Geometric phase of displaced and coherent states

A displaced number state of an oscillator, carried slowly round a closed loop, acquires a phase fixed by the area of the loop in addition to its dynamical phase. We first obtain this phase from the Berry connection. We then solve the time-dependent Schrödinger equation to show that slow driving produces it, with a bound on the remainder at finite duration.

1. Premises and conventions

Consider one lossless cavity mode of angular frequency ω_c, with [a, a†] = 1, number operator N = a†a and number states |n⟩. It is driven by a classical field of carrier frequency ω_d and complex amplitude ε(t). As a premise of the model, the coupling has the rotating-wave form

H_lab = ħω_c N + ħ[ε e^(−iω_d t) a† + ε* e^(iω_d t) a].

Write |ψ_lab⟩ = e^(−iω_d tN)|ψ⟩. Since e^(iω_d tN) a† e^(−iω_d tN) = e^(iω_d t) a†, the state |ψ⟩ obeys the Schrödinger equation with

H = ħΔN + ħ(εa† + ε*a),  Δ = ω_c − ω_d.  (1)

All states and phases below refer to this rotating frame. The detuning Δ is constant and positive, and we describe the drive by the dimensionless parameter

α = −ε/Δ = x + iy.

During the time T the parameter traces a loop α(t) = z(t/T). The function z(s) is twice continuously differentiable on 0 ≤ s ≤ 1, with z(0) = z(1) = α₀. With x drawn to the right and y upward, the oriented area of the loop is

S = ½ ∮ (x dy − y dx).  (2)

By Green's theorem, S is the enclosed area for a simple counterclockwise loop and its negative for a clockwise one. For a loop that crosses itself, each region counts with its winding number.

For a normalised eigenstate |u(α)⟩ that is smooth and single-valued, we define the Berry connection as A = i⟨u|du⟩ and the Berry phase as γ = ∮A. The sign convention is that the state is multiplied by e^(iγ).

2. The instantaneous eigenstates

The displacement operator is

D(α) = exp(αa† − α*a).

Its exponent is anti-Hermitian, so D is unitary and D†(α) = D(−α). When [X, Y] is a number, the Baker–Campbell–Hausdorff formula reads e^X e^Y = e^(X+Y) e^([X,Y]/2). With X = αa† and Y = −α*a the commutator is |α|², which gives the normally ordered form

D(α) = e^(−|α|²/2) e^(αa†) e^(−α*a).  (3)

The exponents of D(α) and D(β) have the commutator αβ* − α*β = −2i Im(α*β), so the same formula gives

D(α + β) = e^(i Im(α*β)) D(α) D(β).  (4)

Finally, [a, αa† − α*a] = α is a number, and the commutator series for D†aD ends after this term:

D†(α) a D(α) = a + α,  D†(α) a† D(α) = a† + α*.  (5)

Substituting ε = −Δα in (1) and completing the square, we find

H = ħΔ[(a† − α*)(a − α) − |α|²] = ħΔ[D(α) N D†(α) − |α|²],  (6)

where the second form follows from (5) with α replaced by −α. The eigenstates and eigenvalues are therefore

|n, α⟩ = D(α)|n⟩,  E_n = ħΔ(n − |α|²).  (7)

The levels are nondegenerate and separated by ħΔ at every point of the loop. By (5), the state |n, α⟩ has ⟨a⟩ = α and ⟨N⟩ = n + |α|². The state with n = 0 satisfies a|0, α⟩ = α|0, α⟩ and is the coherent state.

3. Connection and Berry phase

Each operator exponential in (3) contains a single operator and can be differentiated like an ordinary exponential. Keeping a† on the left and a on the right,

dD = −½(α* dα + α dα*) D + dα a† D − D a dα*.

Multiply from the left by D† and use D†a†D = a† + α*. The terms without operators add up to ½(α* dα − α dα*) = i Im(α* dα), so

D† dD = a† dα − a dα* + i Im(α* dα).  (8)

The operators a and a† change the photon number by one, and their diagonal elements in the number basis vanish. Hence

A_n = i⟨n|D† dD|n⟩ = −Im(α* dα) = y dx − x dy.  (9)

The number n has dropped out. Integrating round the loop and comparing with (2), we obtain the same phase for every level:

γ = −Im ∮ α* dα = −2S.  (10)

A different choice of phases, |n, α⟩ → e^(if(α))|n, α⟩ with a smooth single-valued factor e^(if), changes A_n by −df. It therefore changes γ by a multiple of 2π and leaves e^(iγ) as it is.

The Berry curvature shows how the dependence on n cancels. For |u⟩ = |n, α⟩ it is

F_n = ∂_x A_y − ∂_y A_x = −2 Im⟨∂_x u|∂_y u⟩.

Equation (8) gives the two derivatives,

D†|∂_x u⟩ = √(n + 1)|n + 1⟩ − √n|n − 1⟩ − iy|n⟩,

D†|∂_y u⟩ = i√(n + 1)|n + 1⟩ + i√n|n − 1⟩ + ix|n⟩.

Their scalar product is i(n + 1) − in − xy. The level above thus contributes −2(n + 1) to the curvature and the level below contributes +2n, so that F_n = −2 throughout the plane. The flux of this uniform curvature through the loop is −2S, in agreement with (10).

4. The phase as an action integral

For any positive constant Z, define the quadrature operators

Q = √(ħZ/2) (a + a†),  P = i√(ħ/(2Z)) (a† − a),

which satisfy [Q, P] = iħ. Since ⟨a⟩ = α, their mean values in |n, α⟩ are

q = √(2ħZ) x,  p = √(2ħ/Z) y.

It follows that p dq = 2ħ y dx and pq = 2ħxy, whatever the value of Z. The connection (9) can then be written

A_n = 2y dx − d(xy) = p dq/ħ − d(pq)/(2ħ).

The total differential integrates to zero on a closed loop, and we arrive at

γ = −Im ∮ α* dα = −2S = (1/ħ) ∮ p dq.  (11)

The signs agree because ∮ y dx = −S. A simple counterclockwise loop that encloses the area 2πħ in the (q, p) plane has γ = −2π.

5. Evolution in time and the slow limit

To connect (11) with the dynamics, we seek solutions of the form

|ψ(t)⟩ = e^(iθ(t)) D(β(t)) e^(−iΔtN)|χ⟩,  (12)

with θ(0) = 0, β(0) = α₀ and an arbitrary constant vector |χ⟩. Let δ = β − α be the lag of the state's displacement relative to that of the eigenstates, and let a prime denote d/dt. Insert (12) in iħ∂_t|ψ⟩ = H|ψ⟩ and multiply from the left by e^(−iθ)D†(β)/ħ. Using (8) on the left and (5) and (6) on the right, we find that the equation is satisfied if

−θ′ + i(β′a† − β*′a) − Im(β*β′) + ΔN = Δ(a† + δ*)(a + δ) − Δ|α|².

The terms in N cancel. The coefficients of a† give iβ′ = Δδ, and those of a give the complex conjugate of this equation. Together with the terms without operators, the conditions are

δ′ = −iΔδ − α′,  δ(0) = 0,  (13)

θ′ = Δ|α|² − Δ|δ|² − Im(β*β′).

Now β*β′ = α*(α′ + δ′) + δ*β′, and δ*β′ = −iΔ|δ|². The terms in |δ|² therefore cancel, leaving

θ′ = Δ|α|² − Im(α*α′) − Im(α*δ′).

Integrate from 0 to T, the last term by parts. The middle term yields the γ of (10), and with δ_T = δ(T),

θ(T) = θ_d + γ + r − Im(α₀*δ_T),

θ_d = Δ ∫₀^T |α|² dt,  r = Im ∫₀^T α*′ δ dt.  (14)

By (4), D(α₀ + δ_T) = e^(i Im(α₀*δ_T)) D(α₀)D(δ_T), and this phase factor cancels the boundary term in θ(T). Since |χ⟩ = D†(α₀)|ψ(0)⟩, the evolution operator for the whole loop is

U = e^(i(θ_d + γ + r)) D(α₀) D(δ_T) e^(−iΔTN) D†(α₀).  (15)

To take its diagonal elements, expand the exponentials in (3) and use ⟨n|(a†)^k a^k|n⟩ = n!/(n − k)! for k ≤ n. This gives

⟨n|D(δ)|n⟩ = e^(−|δ|²/2) Σ_(k=0)^n (−|δ|²)^k n!/[(k!)²(n − k)!] = e^(−|δ|²/2) L_n(|δ|²),  (16)

a real number, with L_n the Laguerre polynomial. The amplitude for returning to the initial eigenstate is

⟨n, α₀|U|n, α₀⟩ = e^(i(θ_d − nΔT)) e^(i(γ + r)) e^(−|δ_T|²/2) L_n(|δ_T|²).  (17)

By (7), θ_d − nΔT = −(1/ħ)∫₀^T E_n dt, which is the dynamical phase.

It remains to bound δ and r. The solution of (13), followed by one integration by parts, is

δ(t) = −∫₀^t e^(−iΔ(t − τ)) α′(τ) dτ
= (i/Δ)[α′(t) − e^(−iΔt)α′(0) − ∫₀^t e^(−iΔ(t − τ)) α″(τ) dτ].  (18)

Because α(t) = z(t/T), each time derivative brings a factor 1/T. Define the length ℓ of the loop and a second constant K, both independent of T:

ℓ = ∫₀¹ |dz/ds| ds,  K = 2 max|dz/ds| + ∫₀¹ |d²z/ds²| ds.

The triangle inequality applied to (18), and then to (14), gives

|δ(t)| ≤ K/(ΔT),  |r| ≤ ℓK/(ΔT).  (19)

As ΔT → ∞ for a fixed loop and fixed n, both r and δ_T vanish. Since L_n(0) = 1, the modulus of (17) tends to one, and its phase in excess of the dynamical phase tends to γ. Thus (11) is the adiabatic geometric phase of every state D(α)|n⟩, under the premises of a lossless linear mode, the Hamiltonian (1) with constant Δ > 0, and a twice continuously differentiable loop.

6. Rotating the drive phase

Keep the drive amplitude ε₀ > 0 fixed and advance its phase uniformly through one turn:

ε(t) = ε₀ e^(iσΩt),  Ω = 2π/T < Δ,  σ = ±1.

Then α(t) = −ρe^(iσΩt), with ρ = ε₀/Δ. This is a circle, traversed counterclockwise for σ = +1, with oriented area σπρ². Therefore

γ_σ = −2πσρ²,  θ_d = ρ²ΔT.  (20)

The geometric phase per turn has the magnitude 2π times the mean photon number ρ² of the coherent state. It changes sign with the sense of rotation, whereas the dynamical phase does not.

The integral (18) is now elementary:

δ(t) = [σρΩ/(Δ + σΩ)] (e^(iσΩt) − e^(−iΔt)).  (21)

The integrand of r is Im(α*′δ) = ρ²Ω²[1 − cos((Δ + σΩ)t)]/(Δ + σΩ). With ΩT = 2π we obtain

r_σ = [ρ²Ω²/(Δ + σΩ)] [T − sin(ΔT)/(Δ + σΩ)],  (22)

|δ_T|² = 4ρ²Ω² sin²(ΔT/2)/(Δ + σΩ)².  (23)

We write Φ_σ = γ_σ + r_σ for the phase in (15) that remains after θ_d is removed.

Because Φ_σ is common to all n, it multiplies any superposition of the states |n, α₀⟩ by an overall factor and drops out of expectation values of the mode. It becomes a relative phase when two histories interfere. Let a two-state control select the sense of rotation, through the Hamiltonian |+⟩⟨+| ⊗ H₊ + |−⟩⟨−| ⊗ H₋, where H_σ is (1) with the corresponding drive. Start the control in (|+⟩ + |−⟩)/√2 and the mode in |n, α₀⟩. After the loop, the (+, −) element of the control's density matrix is ½⟨n, α₀|U₋†U₊|n, α₀⟩.

The dynamical phases cancel in this element. By (21), the two lags δ_T are real multiples of the same complex number, so their displacement operators combine in (4) without a phase. By (16), the element is then e^(i(Φ₊ − Φ₋)) times a real number, which tends to ½ in the slow limit. From (20) and (22),

½(Φ₊ − Φ₋) = γ₊ − 2πρ²Ω²/(Δ² − Ω²) + 2ρ²ΔΩ³ sin(ΔT)/(Δ² − Ω²)².  (24)

Each r_σ begins with the term 2πρ²Ω/Δ, which is the same for both senses. The half-difference therefore approaches γ₊ with an error of second order in Ω/Δ.

7. Numerical illustration

Take a model microwave cavity with an assumed detuning Δ/2π = 5 MHz and an assumed drive amplitude ε₀/2π = 3 MHz. The circle has the radius ρ = 0.600, and the coherent state holds ρ² = 0.360 photons on average. One counterclockwise turn encloses S = 1.131, so that

γ₊ = −2S = -2.2619 rad = -129.6°

for every n. The corresponding action is ∮ p dq = −0.360 × 2πħ.

The table gives θ_d, Φ₊, Φ₋ and the half-difference (24), in radians, for three durations of the turn. The last column is the probability W = 1 − exp(−|δ_T|²) that the mode fails to return to its initial coherent state, from (17) and (23) with n = 0 and σ = +1.

T (μs)    θ_d    Φ₊    Φ₋    ½(Φ₊ − Φ₋)    W
2.25    25.4    -2.0797    2.4792    -2.2794    0.0048
10.25    115.9    -2.2188    2.3068    -2.2628    2.6 × 10⁻⁴
50.25    568.3    -2.2530    2.2710    -2.2620    1.1 × 10⁻⁵

The dynamical phase grows in proportion to T, while Φ₊ and Φ₋ approach the values −2πρ² and +2πρ² set by the area. For the slowest turn, Φ₊ differs from γ₊ by 0.0090 rad, and the half-difference of the two senses differs from γ₊ by 3.6 × 10⁻⁵ rad.

The half-difference settles on γ₊ at much shorter durations than either Φ₊ or −Φ₋, as the plot of all three against T shows for Δ/2π = 5 MHz and ε₀/2π = 3 MHz. The curves for Φ₊ and −Φ₋ approach γ₊ from above and from below, each with an error that falls as 1/T. These leading errors cancel in their mean, the half-difference, and leave an error that falls as 1/T².

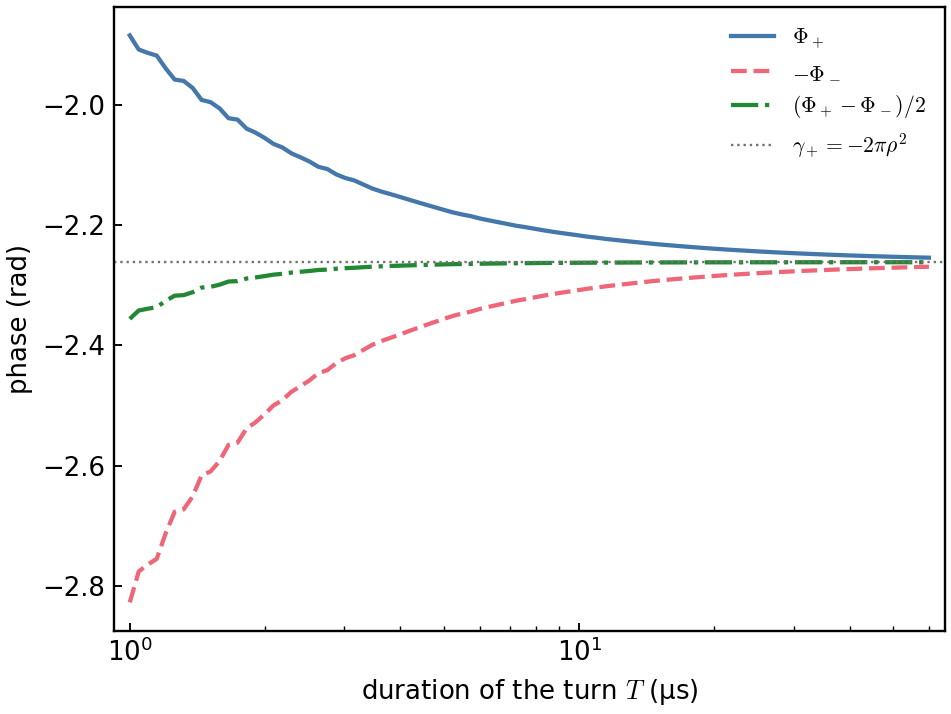

